Question

I want to estimate the vapour pressure of liquid indium in an effusion cell between 1000 and 1300 K. Can I treat ln p as a straight line in 1/T, although the heat of vaporisation depends on temperature? Which parameters control this, and where do the regimes change?

Answer

The straight line holds while the heat-capacity term derived below stays within your tolerance on ln p.

Premises and dimensionless groups

Take the liquid in equilibrium with an ideal monatomic vapour, and neglect the liquid's molar volume against the vapour's. Let the molar enthalpy of vaporisation (vapour minus liquid) be

ΔH(T) = H₀ + ΔCp(T − T₀) > 0,

with constant ΔCp. Here H₀ and p₀ are the values at a reference temperature T₀, and R is the gas constant.

The seven quantities p, p₀, T, T₀, H₀, ΔCp and R involve three independent units: pressure, temperature and molar energy. That leaves four groups: p/p₀ and

x = T/T₀, b = H₀/(RT₀), c = ΔCp/R.

Integrating the Clausius–Clapeyron equation, d ln p/dT = ΔH/(RT²), from T₀ gives

ln(p/p₀) = (H₀/R)(1/T₀ − 1/T) + (ΔCp/R)[ln(T/T₀) + T₀/T − 1].

With u = 1 − 1/x this reads

ln(p/p₀) = bu + cg, where g = −ln(1 − u) − u.  (1)

The term bu is the tangent at T₀ on a plot against 1/T. Since g vanishes at u = 0 and dg/du = u/(1 − u) has the sign of u, g ≥ 0. For c < 0 the curve therefore lies below its tangent.

For numbers I use a model liquid metal with indium's atomic mass, m = 114.8 amu. At T₀ = 1150 K, assume p₀ = 0.5 Pa, H₀ = 230 kJ/mol and ΔCp = −8 J/(mol K). Then b = 24.1 and c = −0.962. All numerical results belong to this model, not to real indium.

Near T₀

With ε = x − 1, equation (1) expands as

ln(p/p₀) = bε − (b − c/2)ε² + …

The pressure thus rises by a factor e over about T₀/b = 47.8 K. For a tolerance δ = 0.01 in ln p, a simple exponential in T holds for |T − T₀| up to about T₀√(δ/|b − c/2|) = 23 K.

In the variable u, for |u| < 1,

g = u²/2 + u³/3 + …,

so the departure from the tangent is independent of b. Inverting the series at |c|g = δ gives the crossovers

u ≈ ±s − s²/3, with s = √(2δ/|c|).

They lie at 999.0 K and 1333 K, just enclosing your range.

The temperature T varies in the plot below, which shows the departure cg of ln p from its tangent at fixed T₀ = 1150 K and c = −0.962, together with the leading term cu²/2. The departure is negative on both sides of T₀ and reaches the tolerance δ = 0.01 at the two crossovers. Doubling ΔCp doubles it, and the tangent then misses the tolerance at both ends of your range.

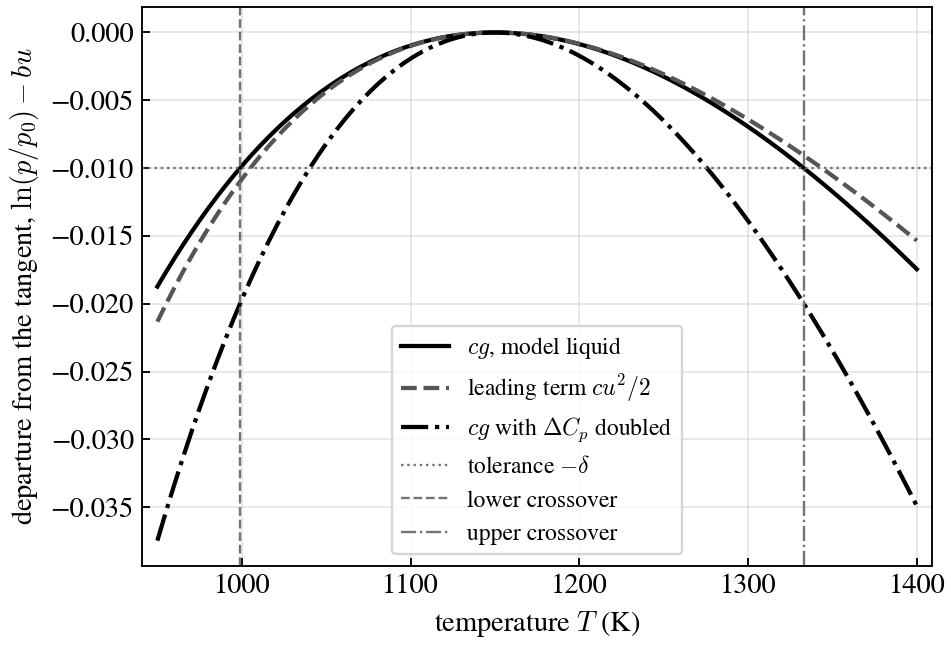

Small and large b and c

For |c|g ≪ 1, p = p₀ exp(bu)(1 + cg + …). The ratio of the two terms in (1) is

cg/(bu) = (cu/2b)(1 + 2u/3 + …).

For b ≫ |c| this is small throughout |u| ≪ 1. In the model it is 0.0027 and −0.0025 at the lower and upper ends of your range.

For b ≪ |c| the terms become equal close to T₀, on the side where ΔH grows, at

u ≈ w − 2w²/3, with w = 2b/c.

Beyond that point the heat-capacity term dominates, and for b|u| ≪ 1, p = p₀ exp(cg)(1 + bu + …).

Low and high temperature

Define E = H₀ − ΔCp·T₀, taken positive. Equation (1) becomes

p = p₀ exp(b − c) x^c exp(−E/RT),

so d ln p/d ln T = E/(RT) + c. The two contributions have equal size at T* = E/|ΔCp|.

For T ≪ T*, the slope of ln p against 1/T is −E/R, with relative correction ΔCp·T/E. The model has E = 239 kJ/mol and T* = 29900 K, so your range lies in this regime, with T/T* ≤ 0.043.

For c > 0 and T well above both T* and E/R, the curve becomes a power law, p ∝ T^c (1 − E/RT + …). For c < 0, ΔH vanishes at T*, where the formula has a maximum. The power-law regime then lies outside the premise ΔH > 0.

A straight line through the end points

Call the ends T₁ and T₂, and set L = ln(T₂/T₁). The chord between them gives the apparent enthalpy

R ln(p₂/p₁)/(1/T₁ − 1/T₂) = E + ΔCp·Tₘ = ΔH(Tₘ),

where Tₘ = L/(1/T₁ − 1/T₂) = 1137 K. Curve and chord are parallel at Tₘ, so their gap in ln p peaks there. With r = Tₘ/T₂ = L/(exp(L) − 1), it is

|c|(r − 1 − ln r) = |c|(L²/8 − L⁴/576 + …) = 0.0083.

The effusing flux

Assume a thin-walled orifice small enough to leave the vapour saturated, and collisionless flow through it. The Hertz–Knudsen flux is J = p/√(2πmkT), with k Boltzmann's constant. Because ln x = u + g,

ln(J/J₀) = (b − 1/2)u + (c − 1/2)g.

Holding ln J within δ near T₀ therefore requires a temperature stable to δT₀/(b − 1/2) = 0.49 K.

Collisionless flow requires a Knudsen number Kn = λ/D ≫ 1, where D is the orifice diameter and λ = kT/(√2·πd²p) is the mean free path of hard spheres of diameter d. With assumed d = 0.3 nm and D = 0.5 mm:

At 1000 K: p = 0.0134 Pa, J = 1.04 × 10²⁰ m⁻² s⁻¹, Kn = 5100.
At 1150 K: p = 0.5 Pa, J = 3.63 × 10²¹ m⁻² s⁻¹, Kn = 160.
At 1300 K: p = 7.97 Pa, J = 5.43 × 10²² m⁻² s⁻¹, Kn = 11.

Since Kn ∝ T/p, ln(Kn₀/Kn) = (b − 1)u + (c − 1)g, with Kn₀ the value at T₀. The crossover Kn = 1 falls at

u ≈ q − (c − 1)q²/[2(b − 1)], with q = (ln Kn₀)/(b − 1),

or about 1480 K. Throughout your range the model cell has Kn > 10, and the tangent reproduces ln p to within 0.01.